# Storage capacitance of a pinned photodiode and its pinch-off value

A pinned photodiode stores photoelectrons in an n layer enclosed between two grounded p regions. Each junction depletes part of the layer, and the electrons occupy the neutral core that remains. Removing electrons widens the depletion zones until they meet, which is called pinch-off. We derive the capacitance that links the stored charge to the voltage of the layer, find its value just before pinch-off, and evaluate it for a model germanium-on-silicon photodiode.

## 1. Premises and conventions

The elementary charge is $q>0$, the temperature is $T$, and $k_B$ is Boltzmann's constant. Charges and capacitances are per unit area unless an area is stated.

1. **Geometry.** The structure is planar, and all quantities depend on the depth $x$ alone. The n layer occupies $0<x<d$ and has a uniform donor density $N_d$. It forms abrupt junctions with two p regions, each of uniform acceptor density $N_a$. Section 8 allows the two acceptor densities to differ.
2. **Material.** The n layer and the depleted parts of the p regions consist of one semiconductor, with band gap $E_g$ and static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. There is no trapped charge and no interface charge.
3. **Carriers.** The dopants are fully ionised. In each neutral region the majority carrier density equals the dopant density and follows Boltzmann statistics, with effective densities of states $N_c$ and $N_v$ for the conduction and valence bands.
4. **Pinning.** Both p regions are grounded and share one hole quasi-Fermi level $E_{Fp}$. Each is thicker than its depletion zone.
5. **Quasi-static storage.** The stored electrons share one quasi-Fermi level $E_{Fn}$, and their number changes slowly enough for this to remain true.
6. **Depletion approximation.** Every part of the structure is either free of mobile carriers or neutral and free of field. The boundaries between the two kinds of region are sharp.

The voltage of the storage layer is defined by

$$
qV=E_{Fp}-E_{Fn}. \tag{1}
$$

Thus $V=0$ is equilibrium and $V>0$ is reverse bias on both junctions. The definition needs no metal contact, so it applies to a floating n layer. The electrostatic potential $\psi$ is set to zero in the neutral p regions.

## 2. The potential step across each junction

Poisson's equation involves the electrostatic potential, whereas $V$ is a difference of quasi-Fermi levels. The first step is to connect the two.

By premise 3, the conduction band edge in the neutral n core and the valence band edge in a neutral p region are

$$
E_c^{(n)}=E_{Fn}+k_BT\ln\frac{N_c}{N_d},\qquad
E_v^{(p)}=E_{Fp}-k_BT\ln\frac{N_v}{N_a}.
$$

The conduction band edge in the p region is $E_c^{(p)}=E_v^{(p)}+E_g$. Within one material the band edges follow the electron's potential energy $-q\psi$. The potential $U$ of the core therefore obeys $qU=E_c^{(p)}-E_c^{(n)}$. Inserting the band edges and using Eq. (1) gives

$$
U=V+V_{bi},\qquad
V_{bi}=\frac{E_g}{q}-\frac{k_BT}{q}\ln\frac{N_cN_v}{N_aN_d}. \tag{2}
$$

The built-in voltage $V_{bi}$ is the potential step at equilibrium. It is the same for both junctions because their acceptor densities are equal.

## 3. The depletion width

As long as a neutral core exists, it separates the two junctions by a region without field. Each junction can then be solved separately. Take the one at $x=0$, and let its depletion zone extend a distance $w_p$ into the p region and a distance $w$ into the n layer.

The charge density is $-qN_a$ on the p side and $+qN_d$ on the n side. Poisson's equation reads

$$
\frac{d^2\psi}{dx^2}=\frac{qN_a}{\varepsilon}\quad(-w_p<x<0),\qquad
\frac{d^2\psi}{dx^2}=-\frac{qN_d}{\varepsilon}\quad(0<x<w).
$$

The field vanishes at both edges of the zone, where the potential takes the values $\psi(-w_p)=0$ and $\psi(w)=U$. Integrating twice from each edge gives

$$
\psi(x)=
\begin{cases}
\dfrac{qN_a}{2\varepsilon}(x+w_p)^2, & -w_p\le x\le 0,\\[2ex]
U-\dfrac{qN_d}{2\varepsilon}(w-x)^2, & 0\le x\le w.
\end{cases} \tag{3}
$$

Two matching conditions at $x=0$ fix the two widths. The slope is continuous, because the permittivity is uniform and the interface carries no charge. This gives

$$
N_aw_p=N_dw. \tag{4}
$$

The potential is also continuous. With $w_p$ eliminated through Eq. (4),

$$
U=\frac{q}{2\varepsilon}\left(N_aw_p^2+N_dw^2\right)
=\frac{qN_dw^2}{2\varepsilon}\left(1+\frac{N_d}{N_a}\right).
$$

It is convenient to name the fraction of the depletion zone that lies in the n layer:

$$
r=\frac{w}{w+w_p}=\frac{N_a}{N_a+N_d}. \tag{5}
$$

The bracket in the expression for $U$ equals $1/r$. Solving for $w$ and using Eq. (2),

$$
w(V)=\sqrt{\frac{2\varepsilon r\,(V+V_{bi})}{qN_d}}. \tag{6}
$$

The junction at $x=d$ is the mirror image of this one and depletes the same width $w$ of the n layer.

## 4. Stored charge and pinning voltage

The neutral core has thickness $d-2w$ and contains electrons at density $N_d$. The magnitude of the stored electron charge is

$$
Q(V)=qN_d\,[\,d-2w(V)\,]. \tag{7}
$$

The **pinning voltage** $V_{pin}$ is the voltage at which the core vanishes, so that $w=d/2$. Putting this width into Eq. (6) and squaring gives

$$
U_{pin}\equiv V_{pin}+V_{bi}=\frac{qN_dd^2}{8\varepsilon r}. \tag{8}
$$

In this convention $V_{pin}$ is measured from equilibrium, while $U_{pin}$ is the height of the potential maximum above the neutral p regions at pinch-off. We require $U_{pin}>V_{bi}$, which means that the layer holds electrons at equilibrium and that $V_{pin}$ is positive. The working range is then $0\le V<V_{pin}$.

Dividing Eq. (6) by its value at pinch-off removes the material constants:

$$
\frac{2w}{d}=\sqrt{\frac{V+V_{bi}}{V_{pin}+V_{bi}}}.
$$

With $Q_d=qN_dd$ for the total donor charge of the layer, Eq. (7) becomes

$$
Q(V)=Q_d\left[1-\sqrt{\frac{V+V_{bi}}{V_{pin}+V_{bi}}}\,\right]. \tag{9}
$$

The stored charge decreases as $V$ rises and reaches zero at $V_{pin}$. Conversely, collecting photoelectrons in an emptied layer lowers its voltage from $V_{pin}$.

## 5. The storage capacitance

The net charge of the n layer is that of the donors less that of the electrons, $Q_d-Q$. By Eq. (4), the two p regions together carry the opposite charge. The differential capacitance between the layer and ground is therefore

$$
C=\frac{d(Q_d-Q)}{dV}=-\frac{dQ}{dV}.
$$

The minus sign arises because $Q$ is the magnitude of a negative charge. In Eq. (9) the voltage enters through $\sqrt{V+V_{bi}}$, whose derivative is $1/(2\sqrt{V+V_{bi}})$. Hence

$$
\boxed{\,C(V)=\frac{qN_d\,d}{2\sqrt{(V+V_{bi})(V_{pin}+V_{bi})}}\,},\qquad 0\le V<V_{pin}. \tag{10}
$$

The capacitance falls monotonically with increasing voltage. Equation (10) holds for any ratio $N_a/N_d$ allowed by the premises, since that ratio is contained in $V_{pin}$.

A second form shows where the capacitance resides. Differentiating the square of Eq. (6) gives $dw/dV=\varepsilon r/(qN_dw)$. Equation (7) then yields

$$
C=2qN_d\frac{dw}{dV}=\frac{2\varepsilon r}{w}=\frac{2\varepsilon}{w+w_p}. \tag{11}
$$

This is the capacitance of two plate capacitors in parallel, each with a gap equal to the full depletion width of one junction. They are in parallel because they share the core as one electrode and ground as the other.

Substituting Eq. (6) into Eq. (11) gives

$$
\frac{1}{C^2}=\frac{V+V_{bi}}{2q\varepsilon rN_d}. \tag{12}
$$

Thus $1/C^2$ is linear in $V$, and the thickness has dropped out. The factor $d$ in the numerator of Eq. (10) cancels against $\sqrt{V_{pin}+V_{bi}}$, which is proportional to $d$. The doping and the material determine the curve $C(V)$, and the thickness determines the voltage at which it ends.

## 6. The value at pinch-off

Let $V$ approach $V_{pin}$ from below. The square root in Eq. (10) tends to $U_{pin}$, and Eq. (8) gives

$$
C_{pin}=\frac{Q_d}{2U_{pin}}=\frac{4\varepsilon r}{d}
=\frac{4\varepsilon}{d}\,\frac{N_a}{N_a+N_d}. \tag{13}
$$

For heavily doped p sides, meaning $N_a\gg N_d$, the fraction $r$ tends to one and

$$
\boxed{\,C_{pin}\to\frac{4\varepsilon}{d}\,}. \tag{14}
$$

Equation (11) accounts for the factor 4. One factor of 2 comes from the two junctions in parallel, and the other from each gap being $d/2$. At finite $N_a$ the gaps also extend into the p regions, and $C_{pin}$ lies below $4\varepsilon/d$ by the fraction $1-r=N_d/(N_a+N_d)$.

In the limit (14) the donor density cancels. Raising $N_d$ increases the charge $Q_d$ and the potential $U_{pin}$ in the same proportion, which leaves their ratio unchanged.

The capacitance stays finite while the stored charge goes to zero. It measures the rate at which the depletion edges move with voltage, and this rate is still finite when they meet. Beyond that point the model has no electrons left to remove, so $Q$ remains zero and $-dQ/dV$ drops to zero. Under premise 6, $C_{pin}$ is thus a one-sided limit at a discontinuity.

## 7. Consequences for charge storage

### Voltage as a function of signal

Solving Eq. (9) for the voltage gives $V+V_{bi}=U_{pin}(1-Q/Q_d)^2$. Subtract this from $U_{pin}$, expand the square, and use $2U_{pin}/Q_d=1/C_{pin}$ from Eq. (13). Inserting the same expression into Eq. (10) gives the capacitance. The results are

$$
V_{pin}-V=\frac{Q}{C_{pin}}\left(1-\frac{Q}{2Q_d}\right),\qquad
C=\frac{C_{pin}}{1-Q/Q_d}. \tag{15}
$$

The pinch-off capacitance therefore sets the initial slope of voltage against collected charge. As the layer fills, the voltage swing falls below the linear value $Q/C_{pin}$ by the fraction $Q/(2Q_d)$.

### Charge held at equilibrium

We define the equilibrium full-well charge $Q_0$ as the charge stored at $V=0$. With $s=\sqrt{V_{bi}/U_{pin}}$, which lies between 0 and 1, Eqs. (9) and (10) give

$$
Q_0=\int_0^{V_{pin}}C\,dV=Q_d(1-s),\qquad C(0)=\frac{C_{pin}}{s}. \tag{16}
$$

The voltage swing between empty and full is $V_{pin}=U_{pin}(1-s^2)$. The mean capacitance over this swing is consequently

$$
\bar C=\frac{Q_0}{V_{pin}}=\frac{2C_{pin}}{1+s}
=\frac{2}{1/C(0)+1/C_{pin}}. \tag{17}
$$

It is the harmonic mean of the two end values and lies between $C_{pin}$ and $2C_{pin}$. The product $C_{pin}V_{pin}$ accounts for the fraction $(1+s)/2$ of the full-well charge.

### Dependence on permittivity

At fixed thickness and doping, Eq. (13) makes $C_{pin}$ proportional to $\varepsilon$, and Eq. (8) makes $U_{pin}$ proportional to $1/\varepsilon$. Their product is $Q_d/2$ for any permittivity. A material of higher permittivity thus uncovers the same donor charge with a smaller potential step. At a fixed step $V+V_{bi}$ below pinch-off, Eq. (12) shows that the capacitance grows as $\sqrt{\varepsilon}$, because the depletion zones also widen.

## 8. Unequal p sides

Let the two acceptor densities be $N_{a1}$ and $N_{a2}$, with the other premises unchanged. The neutral core still separates the junctions. Equations (2), (5) and (6) therefore apply to each side $i$, with its own $V_{bi,i}$, $r_i$ and $w_i$, and with the potential step measured from that side's neutral p region. The stored charge is $qN_d(d-w_1-w_2)$, and the differentiation that led to Eq. (11) gives

$$
C=\varepsilon\left(\frac{r_1}{w_1}+\frac{r_2}{w_2}\right). \tag{18}
$$

Now set $r_1=r_2=1$, which drops the terms of order $N_d/N_{ai}$, and keep the two built-in voltages distinct. At pinch-off $w_1+w_2=d$, and we can write $w_1=d(1+\delta)/2$ and $w_2=d(1-\delta)/2$. The asymmetry $\delta$ follows from the difference of the squared widths, evaluated once from these expressions and once from Eq. (6):

$$
w_1^2-w_2^2=d^2\delta=\frac{2\varepsilon\,(V_{bi,1}-V_{bi,2})}{qN_d}.
$$

By Eq. (2), the built-in voltages differ by $(k_BT/q)\ln(N_{a1}/N_{a2})$. Inserting the widths into Eq. (18) gives

$$
C_{pin}=\frac{4\varepsilon}{d}\,\frac{1}{1-\delta^2},\qquad
\delta=\frac{2\varepsilon k_BT}{q^2N_dd^2}\ln\frac{N_{a1}}{N_{a2}}. \tag{19}
$$

With $r_1=r_2=1$, the difference of the built-in voltages thus changes the result (14) in second order in $\delta$.

## 9. Numerical illustration: germanium on silicon

Consider a model photodiode at 300 K whose p–n–p stack is a germanium film on a silicon substrate. For the film we use compiled bulk values: a static dielectric constant of 16.2 (Ioffe Institute) and a band gap of 0.66 eV (listed by Wing, 2021). The remaining parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Thickness of the n layer, $d$ | 600 nm |
| Donor density, $N_d$ | 3 × 10¹⁶ cm⁻³ |
| Acceptor density on both sides, $N_a$ | 10¹⁸ cm⁻³ |
| Thickness of each germanium p region | 100 nm |
| Effective density of states $N_c$ | 10¹⁹ cm⁻³ |
| Effective density of states $N_v$ | 10¹⁹ cm⁻³ |
| Storage area | 4 µm² |

**Voltages.** Equation (2) gives a built-in voltage of 0.450 V, and Eq. (5) gives $r$ = 0.971. From Eq. (8), the potential step at pinch-off is 1.55 V, so the pinning voltage is 1.10 V. It is positive, as Section 4 requires.

At pinch-off each depletion zone reaches 9 nm into its p region, which is less than the thickness of that region. Premises 2 and 4 are met in this respect: the lower depletion zone ends inside the germanium, and the silicon substrate does not enter the capacitance.

**Capacitance.** Equations (6), (9) and (10) give the following values across the working range. The last row is the limit from below.

| State | $V$ (V) | $w$ (nm) | $Q/q$ (electrons per µm²) | $C$ (fF/µm²) |
|---|---|---|---|---|
| Equilibrium | 0 | 162 | 8310 | 1.72 |
| $V_{pin}/4$ | 0.276 | 205 | 5690 | 1.36 |
| $V_{pin}/2$ | 0.551 | 241 | 3540 | 1.16 |
| $3V_{pin}/4$ | 0.827 | 272 | 1680 | 1.02 |
| Pinch-off | 1.10 | 300 | 0 | 0.928 |

The capacitance falls by a factor of 1.86 between equilibrium and pinch-off. The heavy-doping limit $4\varepsilon/d$ is 0.956 fF/µm², and the value from Eq. (13) lies 2.9 % below it.

The storage capacitance $C$ of Eq. (10) is plotted against $V$ for the model layer of 600 nm and for layers of 500 nm and 700 nm, with the same material, doping and temperature. All three follow one curve until each reaches its own pinning voltage, where the capacitance drops from $C_{pin}$ to zero in the depletion approximation. A thicker layer empties at a higher voltage and a lower capacitance, and the model layer does so just below the horizontal line that marks its heavy-doping limit $4\varepsilon/d$.

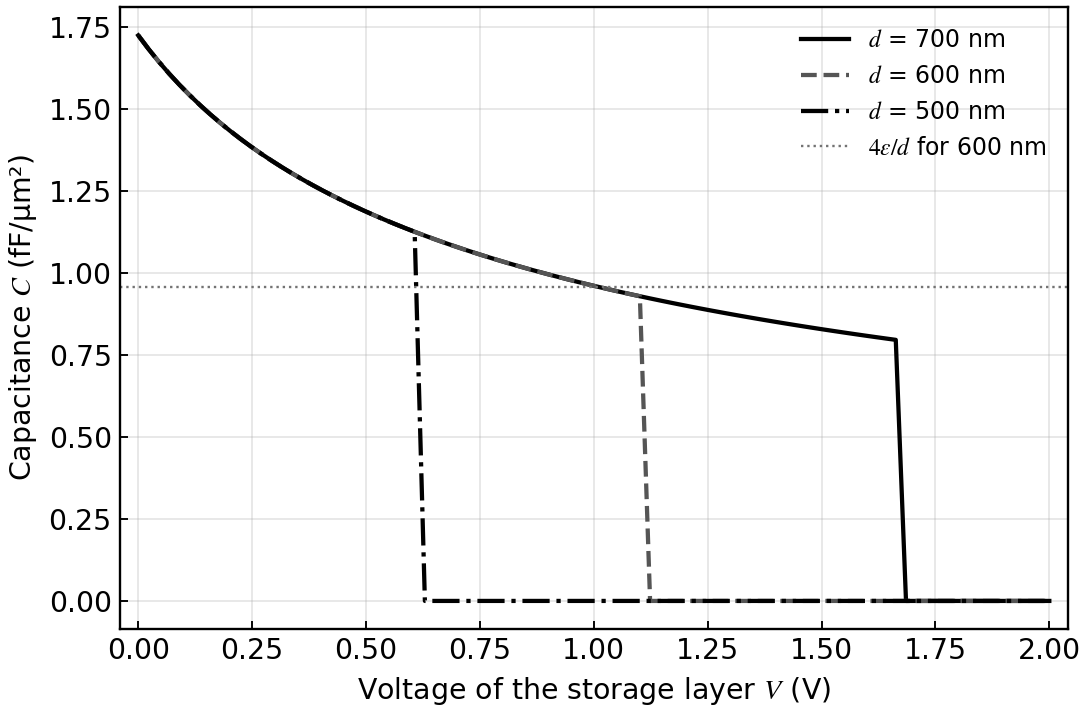

**Stored signal.** Over the assumed area, the equilibrium full well is 3.32 × 10⁴ electrons. The mean capacitance from Eq. (17) is 1.21 fF/µm², and the product $C_{pin}V_{pin}$ accounts for 76.9 % of the full-well charge. The pinch-off capacitance of the whole area is 3.71 fF. By Eq. (15), the voltage of the emptied layer initially falls by 43.1 µV per collected electron.

**Effect of the higher permittivity.** Keep the thickness and doping, and replace the dielectric constant by the compiled value for silicon, 11.7 (Ioffe Institute). The pinch-off capacitance becomes 0.671 fF/µm², and the potential step at pinch-off becomes 2.15 V. Neither quantity depends on the band gap. The germanium layer therefore has 1.38 times the pinch-off capacitance of the silicon layer, and it empties at a potential step $V_{pin}+V_{bi}$ that is smaller by the same factor.